Dear Jana,

The pressure at which your silicon membrane begins to lift off its adhesive fixes the bond energy, once the plate's stiffness and the radius of the opening are known. Here is the calculation as a problem with its solution.

PROBLEM

A silicon membrane with (111) faces and thickness d = 50 µm is bonded by a polymer adhesive to a carrier. A circular opening of diameter 1 mm passes through carrier and adhesive, so that gas pushes on the bare underside of the silicon. The pressure difference p, counted positive when the higher pressure is on the adhesive side, is raised slowly. At p = 2 MPa the silicon begins to separate from the adhesive all round the opening.

The elastic constants of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (compiled values, Oses 2018). Treat carrier and adhesive as rigid, the membrane as linear elastic and free of stress at p = 0, and the bond as uniform.

(a) Find Young's modulus E and Poisson's ratio ν in the plane of the membrane.
(b) Derive the energy release rate G, and find the bond energy Γ.
(c) Check that the deflection is small compared with d.
(d) The thickness is known to ±1 µm. What range of Γ follows?

Here Γ is the energy needed per unit area of newly separated bond, including what the adhesive dissipates at the front. Slow advance means G = Γ.

SOLUTION

(a) Elastic constants in the plane

The compliances of a cubic crystal are

s₁₁ = (C₁₁ + C₁₂)/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)],
s₁₂ = −C₁₂/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)],
s₄₄ = 1/C₄₄.

Pull with unit stress along a unit vector t in the (111) plane, and let n be the in-plane unit vector perpendicular to t. Along the cube axes the stress components are tᵢtⱼ. The strains along t and n are then

ε(t) = s₁₁P + (s₁₂ + s₄₄/2)(1 − P), with P = Σtᵢ⁴,
ε(n) = s₁₁Q + s₁₂(1 − Q) − s₄₄Q/2, with Q = Σtᵢ²nᵢ².

Because t lies in the plane, Σtᵢ = 0. Together with Σtᵢ² = 1 this gives P = 1/2. The squared components of t, n and the plane normal add up to 1 on each cube axis, so nᵢ² = 2/3 − tᵢ² and Q = 2/3 − 1/2 = 1/6. Hence

1/E = (s₁₁ + s₁₂)/2 + s₄₄/4,
ν = −E[(s₁₁ + 5s₁₂)/6 − s₄₄/12].

Neither depends on the direction of t. Since ε(t) stays constant as t turns, the pull causes no in-plane shear either, and the membrane is elastically isotropic in its plane. The values are E = 169 GPa and ν = 0.262.

(b) Energy release rate and bond energy

Let w(r) be the deflection at distance r from the centre, and a the radius of the unbonded disk. Take thin-plate theory: in-plane strains are proportional to the height z above the mid-plane, and stresses on planes parallel to the faces are dropped from the elastic law. The bending stiffness is then

D = ∫ E z²/(1 − ν²) dz from −d/2 to d/2 = E d³/[12(1 − ν²)],

which here is 0.00189 N m. Kirchhoff's plate equation for small deflections reads D∇⁴w = p. Its solution with finite curvature at the centre, and with w = 0 and dw/dr = 0 at the clamped rim r = a, is

w(r) = p(a² − r²)²/(64D).

The volume swept out by the membrane is

V = ∫ 2πr w dr from 0 to a = πpa⁶/(192D).

Since V is proportional to p, raising the pressure slowly stores the elastic energy U = pV/2. The gas at fixed pressure contributes the potential energy −pV. The total is

Π = U − pV = −pV/2 = −πp²a⁶/(384D).

When the radius grows by da, the area 2πa da is separated. The energy released per unit area at fixed p is therefore

G = −(1/(2πa)) dΠ/da = p²a⁴/(128D).

Inserting D gives the working formula:

G = 3(1 − ν²)p²a⁴/(32Ed³).

The rim offers a check. There the curvature is d²w/dr² = pa²/(8D) in the radial direction and zero along the circumference. The bending energy per unit area just inside the rim is D(d²w/dr²)²/2 = p²a⁴/(128D), which equals G.

At first advance a is half the diameter of the opening, 0.500 mm. With p in pascals and lengths in metres, the numerator and denominator are

3(1 − ν²)p²a⁴ = 0.698 Pa² m⁴,
32Ed³ = 0.676 Pa m³.

Their quotient has the unit Pa m = J/m², and

Γ = 1.03 J/m².

Please take the pressure at the first movement. At fixed p, G grows as a⁴ while Γ stays the same, so any advance leaves G above Γ and the front keeps going under the premises used here. A later pressure reading needs the radius that belongs to it.

The lower the pressure, the larger the radius a at which the curve of G reaches the bond energy Γ, marked by the horizontal line. Each curve shows G against a at a fixed pressure, for the thickness d = 50 µm and the values of E and ν from (a). At p = 2 MPa the curve starts from Γ at the edge of the opening, a = 0.500 mm, and lies above it at every larger radius.

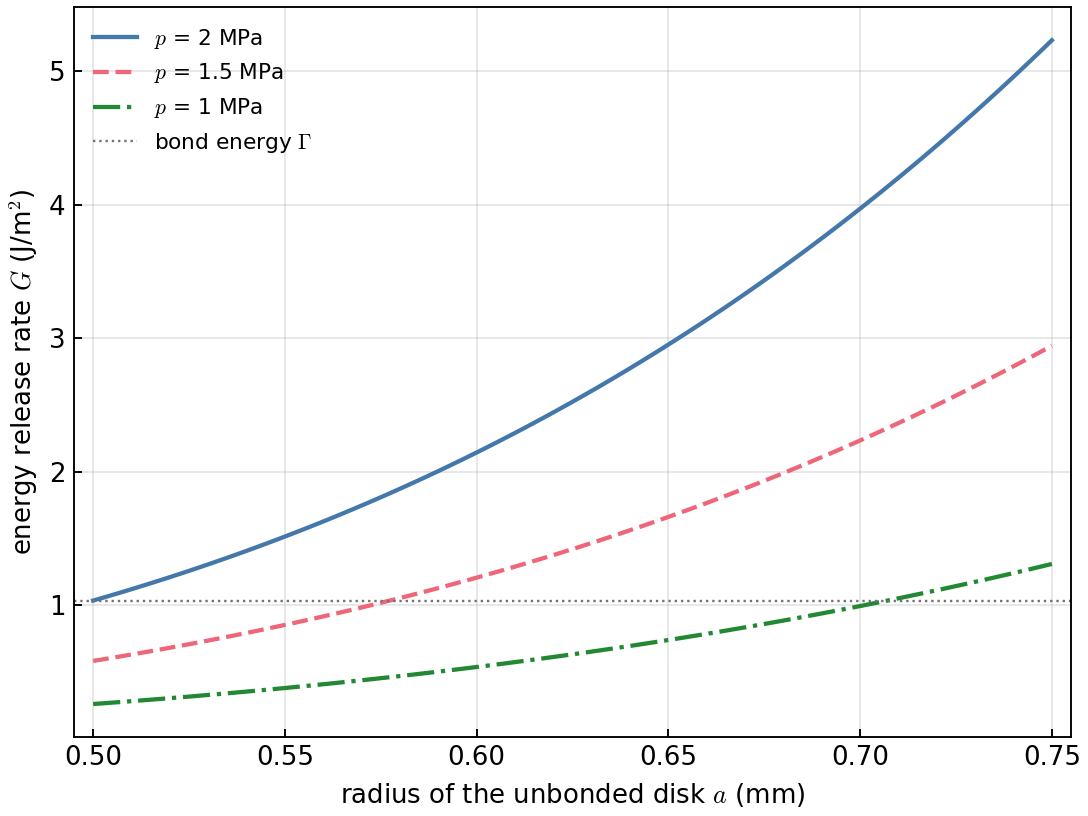

(c) Size of the deflection

At the centre,

w₀ = pa⁴/(64D) = 1.03 µm,

so w₀/d = 0.0207. This is less than one fortieth.

The ratio also limits the stretching energy that the bending calculation leaves out. Keep the shape w(r) and allow no in-plane displacement. The radial strain of the mid-plane is then (dw/dr)²/2, the circumferential strain is zero, and the stretching energy is

Uₛ = ∫ [Ed/(2(1 − ν²))] [(dw/dr)²/2]² 2πr dr from 0 to a.

Division by the bending energy U = πp²a⁶/(384D) gives

Uₛ/U = (12/35)(w₀/d)² = 1.46 × 10⁻⁴.

In-plane displacements that relax the membrane can only lower Uₛ, so this is an upper bound for the given shape. The deflection is small in the sense that the formula requires.

(d) Effect of the thickness

With p, a, E and ν fixed, Γ is proportional to 1/d³. A thickness of 49 µm gives Γ = 1.10 J/m², and a thickness of 51 µm gives Γ = 0.974 J/m². The thinner membrane bends more under the same pressure and so releases more energy per unit area.

The bond energy of your sample is thus 1.03 J/m², with a range from 0.974 to 1.10 J/m² due to the thickness.